Dear colleague,

The first calculation in this letter is **wrong**, and so is the number it ends on. It asks how much more probable it is to find a magnetic cluster magnetised along a field than against it. It has the right exponent and the right peak widths, yet it misses the answer by a factor that survives however large the cluster is made. After it I give you the test that exposes it, the faulty line and the repair, and I separate this error from the one made by a Fokker–Planck equation.

## The cluster and its rates

Take $N$ Ising spins, $n$ of them up, and write $x=n/N$ and $m=2x-1$. The Curie–Weiss energy is $E=-N(Jm^2/2+hm)$, with coupling $J$ and field $h$ both in energy units. At temperature $T$ define $K=J/k_BT$, $b=h/k_BT$ and $u=Km+b$.

Each spin flips at the Glauber rate $1/(1+e^{\Delta E/k_BT})$, where $\Delta E$ is the energy change and time is measured in units of the inverse attempt rate. Raising a spin gives $\Delta E/k_BT=-2(u+K/N)$, and lowering one gives $2(u-K/N)$. The rates for $n\to n\pm1$ are therefore

$$W_n^+=\frac{N-n}{2}\left[1+\tanh\left(u+\frac KN\right)\right],\qquad W_n^-=\frac n2\left[1-\tanh\left(u-\frac KN\right)\right].\tag{1}$$

This is a one-step process with a size parameter $\Omega$, here equal to $N$, and rates of the form

$$W_n^+=\Omega g(x)+g_1(x)+O(1/\Omega),\qquad W_n^-=\Omega r(x)+r_1(x)+O(1/\Omega).\tag{2}$$

For the cluster, $g=(1-m)(1+\tanh u)/4$ and $r=(1+m)(1-\tanh u)/4$. The chain ends at $n=0$ and $n=N$, so in the stationary state no probability current crosses any link, and the probabilities obey

$$\frac{p_{n+1}}{p_n}=\frac{W_n^+}{W_{n+1}^-}.\tag{3}$$

The drift $g-r=(\tanh u-m)/2$ vanishes where $m=\tanh(Km+b)$. I use a model cluster with the assumed values $K=$ 1.6 and $b=$ 0.1. It has two stable states, $m_-=$ −0.852 and $m_+=$ 0.916, separated by an unstable one at $m_0=$ −0.169. We want the ratio $R=P_+/P_-$, where $P_+$ is the total probability of $m>m_0$ and $P_-$ that of $m<m_0$.

## The wrong attempt

**Step 1.** To leading order in $\Omega$, equation (3) says that $\ln p$ rises by $\ln(g/r)$ on each link. There are $\Omega\,dx$ links in an interval $dx$, so the leading term of $\ln p$ is $\Omega S$, with

$$S=\int^x\ln\frac{g}{r}\,dx'.\tag{4}$$

The function $-S$ is the WKB stationary potential. For the cluster, $\ln(g/r)=2\phi$ with $\phi=Km+b-\operatorname{artanh}m$, and $dx=dm/2$. Hence $dS/dm=\phi$ and

$$S=\frac{Km^2}{2}+bm-\frac{(1+m)\ln(1+m)+(1-m)\ln(1-m)}{2}.$$

**Step 2 (wrong).** "Whatever multiplies $e^{NS}$ is of order one and can be absorbed into the normalisation, so $p_n=Ce^{NS}$ with a constant $C$."

**Step 3.** The maxima of $S$ lie at $m_\pm$. Since $d^2S/dm^2=K-1/(1-m^2)$, the two peaks are Gaussians in $m$ with variances

$$\sigma_\pm^2=\frac{1-m_\pm^2}{N\lambda_\pm},\qquad \lambda_\pm=1-K(1-m_\pm^2).\tag{5}$$

Both $\lambda_\pm$ are positive, which is the condition for the two states to be stable.

**Step 4.** The weight of a Gaussian is proportional to its height times its width. With $\Delta S=S(m_+)-S(m_-)$,

$$R_{\rm wrong}=\frac{\sigma_+}{\sigma_-}\,e^{N\Delta S}.\tag{6}$$

Here $\Delta S=$ 0.1777 and $\sigma_+/\sigma_-=$ 0.664. For $N=$ 40 the attempt ends on the **wrong answer** $R_{\rm wrong}=$ 811.

## The symptom

You can check this without any expansion. The Boltzmann weights

$$p_n\propto\binom Nn\exp\left[N\left(\frac{Km^2}{2}+bm\right)\right]\tag{7}$$

solve equation (3) with the rates (1), because both sides then equal $[(N-n)/(n+1)]\,e^{2(u+K/N)}$. Adding these weights on each side of $m_0$ gives the true ratio for the model, which I call $R_{\rm sum}$.

| $N$ | $R_{\rm sum}$ | $R_{\rm wrong}$ | $R_{\rm wrong}/R_{\rm sum}$ |
|---|---|---|---|
| 40 | 1010 | 811 | 0.802 |
| 80 | 1.27 × 10⁶ | 9.91 × 10⁵ | 0.781 |
| 160 | 1.92 × 10¹² | 1.48 × 10¹² | 0.771 |
| 320 | 4.30 × 10²⁴ | 3.30 × 10²⁴ | 0.767 |

From the first row alone you might blame the Gaussian approximation. But Laplace's method, applied to a smooth interior maximum with nonzero curvature, has relative corrections of order $1/N$. If those were the cause, the last column would approach one. It levels off below one instead, so a term of order $N^0$ is missing from $\ln R$.

Two other checks would have let the error through. At $b=0$, symmetry makes the two peaks mirror images, and equation (6) correctly returns one. A plot of $\ln R_{\rm wrong}$ against $N$ also has the correct limiting slope $\Delta S$; the defect is in its intercept.

## The faulty line

The fault is Step 2. Each link of equation (3) carries a correction of order $1/N$ to $\ln(g/r)$, and there are about $N(m_+-m_-)/2$ links between the peaks. The corrections add up to a quantity of order one that depends on where the sum stops. The factor multiplying $e^{NS}$ is thus of order one, as claimed, but it is a function of $x$. A constant cancels from $R$, whereas a function is evaluated at $m_+$ in the numerator and at $m_-$ in the denominator.

## The mended derivation

Assume that the functions in equation (2) are smooth, and that $g$ and $r$ are positive, on a closed interval with both peaks in its interior. Assume also that the peaks have nonzero curvature and that the probability beyond each end of the interval is exponentially small compared with the weight of the neighbouring peak.

Expand about the midpoint of a link, $y=(n+\tfrac12)/\Omega$. The upward rate in equation (3) is taken at $y-1/(2\Omega)$ and the downward rate at $y+1/(2\Omega)$. With primes denoting derivatives with respect to $x$, and all functions evaluated at $y$,

$$\ln\frac{p_{n+1}}{p_n}=\ln\frac gr-\frac{1}{2\Omega}\left(\frac{g'}{g}+\frac{r'}{r}\right)+\frac1\Omega\left(\frac{g_1}{g}-\frac{r_1}{r}\right)+O(\Omega^{-2}).$$

Now sum over links. The midpoint rule replaces the sum by $\Omega\int dx$ with an error of order $1/\Omega$, and the $O(\Omega^{-2})$ remainders add up to the same order. The second term is a total derivative and integrates to $-\tfrac12\ln(gr)$. Therefore

$$p_n=C\,A(x)\,e^{\Omega S(x)}\,[1+O(1/\Omega)],\qquad A=\frac{1}{\sqrt{gr}}\exp\int^x\left(\frac{g_1}{g}-\frac{r_1}{r}\right)dx'.\tag{8}$$

For rates that are simply $\Omega g$ and $\Omega r$, the last factor is absent, and

$$p(x)\propto(gr)^{-1/2}\exp\left[\Omega\int^x\ln\frac gr\,dx'\right].$$

The Glauber rates do contain $g_1$ and $r_1$, because a spin feels the other $N-1$ spins and not itself. Expanding equation (1) gives $g_1/g=K(1-\tanh u)$ and $r_1/r=K(1+\tanh u)$. Their difference is $-2K\tanh u$, whose integral over $x$ is $-\ln\cosh u$. Since $gr=(1-m^2)/(16\cosh^2u)$, the hyperbolic cosines cancel:

$$A\propto\frac{1}{\sqrt{1-m^2}}.$$

Across a peak, whose width in $m$ is of order $N^{-1/2}$, the prefactor can be replaced by its central value $A_\pm$. Its linear variation is odd about the centre and first contributes at relative order $1/N$. Steps 3 and 4 then go through with the corrected heights, and equation (5) gives

$$R=\frac{A_+\sigma_+}{A_-\sigma_-}\,e^{N\Delta S}=\sqrt{\frac{\lambda_-}{\lambda_+}}\;e^{N\Delta S},\tag{9}$$

up to a relative correction of order $1/N$. In our model $\lambda_-=$ 0.561 and $\lambda_+=$ 0.744.

| $N$ | $R$ from equation (9) | $R/R_{\rm sum}$ |
|---|---|---|
| 40 | 1060 | 1.050 |
| 80 | 1.30 × 10⁶ | 1.022 |
| 160 | 1.94 × 10¹² | 1.009 |
| 320 | 4.32 × 10²⁴ | 1.004 |

The last column now approaches one. Between the last two rows its distance from one is roughly halved, as a $1/N$ correction requires.

## The size of the error

Dividing equation (6) by equation (9) isolates the slip:

$$\frac{R_{\rm wrong}}{R}=\frac{A_-}{A_+}=\sqrt{\frac{1-m_+^2}{1-m_-^2}}.\tag{10}$$

In the model this is 0.764, so the attempt lies 24 percent below the mended result at every $N$. Measured against the finite sum at $N=$ 40, the attempt is off by 20 percent and the mended formula by 5.0 percent.

If you express the ratio as a free-energy difference $k_BT\ln R$, the attempt loses 0.269 $k_BT$. That is 3.9 percent of the difference at $N=$ 40 and 0.47 percent at $N=$ 320. The error thus fades from the free energy per spin as the cluster grows, while it stays in the ratio of populations. It has the same effect as removing $\ln(A_+/A_-)/\Delta S=$ 1.51 spins from the exponent.

Two shortcuts also fail. Dropping the widths along with the prefactor leaves $e^{N\Delta S}$, which exceeds equation (9) by the factor $\sqrt{\lambda_+/\lambda_-}=$ 1.15. Keeping $(gr)^{-1/2}$ but forgetting $g_1$ and $r_1$ leaves an extra $\cosh u$ in the prefactor. At a stable state $\cosh u=(1-m^2)^{-1/2}$, so this overshoots by the factor $A_+/A_-=$ 1.31.

## The Fokker–Planck truncation changes the exponent

Expanding the master equation in the step $1/\Omega$ and stopping at the second derivative gives

$$\partial_tp=-\partial_x[(g-r)p]+\frac{1}{2\Omega}\,\partial_x^2[(g+r)p].$$

I have left out $g_1$ and $r_1$, which change the stationary $\ln p$ at order $\Omega^0$ and do not affect the term proportional to $\Omega$. Setting the current to zero and integrating once gives

$$p_{\rm FP}\propto\frac{1}{g+r}\exp\left[\Omega\int^x2\epsilon\,dx'\right],\qquad\epsilon=\frac{g-r}{g+r}.\tag{11}$$

The integrand of equation (4), in the same variable, is

$$\ln\frac gr=\ln\frac{1+\epsilon}{1-\epsilon}=2\epsilon+\frac23\epsilon^3+O(\epsilon^5).$$

The two integrands first differ at third order in $\epsilon$. At a stable state $\epsilon=0$, so they have the same zero and the same slope there. The truncated equation therefore reproduces the positions and widths of both peaks to leading order in $\Omega$.

The relative weight, however, needs the integral over the whole stretch between the peaks, where $\epsilon$ does not shrink as $\Omega$ grows. For the cluster $\epsilon=\tanh\phi$. Calling the truncated exponent difference $\Delta S_{\rm FP}$, we have

$$\delta=\Delta S-\Delta S_{\rm FP}=\int_{m_-}^{m_+}(\phi-\tanh\phi)\,dm.$$

The model gives $\Delta S_{\rm FP}=$ 0.1709 and $\delta=$ 0.00676. Apart from a factor that tends to a constant, the truncated ratio is wrong by $e^{-N\delta}$, which is 0.763 at $N=$ 40 and 0.115 at $N=$ 320. This exponential equals the prefactor error (10) at $N\approx$ 40 and is the more severe of the two beyond that size.

You can tell the two mistakes apart on a plot of $\ln R$ against $N$. Dropping the prefactor displaces the limiting straight line, and truncating the master equation tilts it. Agreement of the peak widths tests neither.

The cluster size $N$ is varied in the figure at fixed $K=$ 1.6 and $b=$ 0.1, with each ratio divided by the mended $R$ of equation (9) and drawn on a logarithmic scale. The exact sums approach one, while the attempt without the prefactor stays at 0.764. The truncation factor $e^{-N\delta}$, shown without the accompanying factor that tends to a constant, falls along a straight line and drops below that level at $N\approx$ 40.

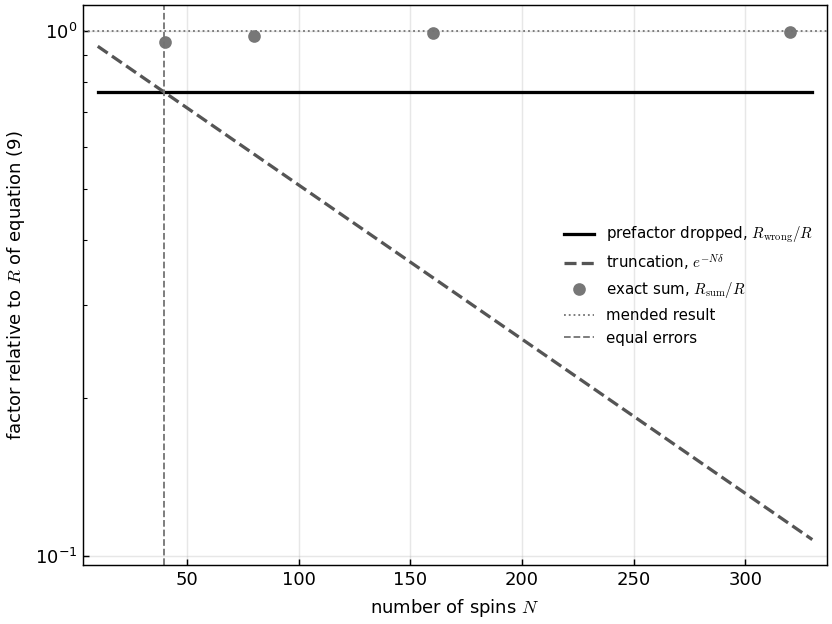

## The coexistence condition

By equation (8), $\ln R=\Omega\,\Delta S+O(1)$. Two stable states at $x_-$ and $x_+$ therefore keep comparable weights as $\Omega\to\infty$ if and only if

$$\int_{x_-}^{x_+}\ln\frac gr\,dx=0.\tag{12}$$

Treating the drift as a force would suggest $\int(g-r)\,dx=0$ instead. In the Glauber cluster at $b=0$ both integrands are odd in $m$, so both integrals vanish and the difference is hidden.

To uncover it, stay at $b=0$, where $m_\pm=\pm m_s$ with $m_s=$ 0.891, and multiply both rates out of each state by $c=1+m/2$. Equation (3) is then solved by $p_n/c$. The ratio $g/r$ is unchanged, equation (12) still holds, and $R$ tends to the finite value $(1-m_s/2)/(1+m_s/2)=$ 0.384. The integral of the new drift, however, is

$$\int_{x_-}^{x_+}c\,(g-r)\,dx=\frac18\int_{-m_s}^{m_s}m\,[\tanh(Km)-m]\,dm,$$

which equals 0.0107. It is positive because $m$ and $\tanh(Km)-m$ have the same sign between the stable states. The two states coexist although the drift integral does not vanish. So locate coexistence with equation (12), and keep the prefactor of equation (8) when you compare the populations of the two peaks.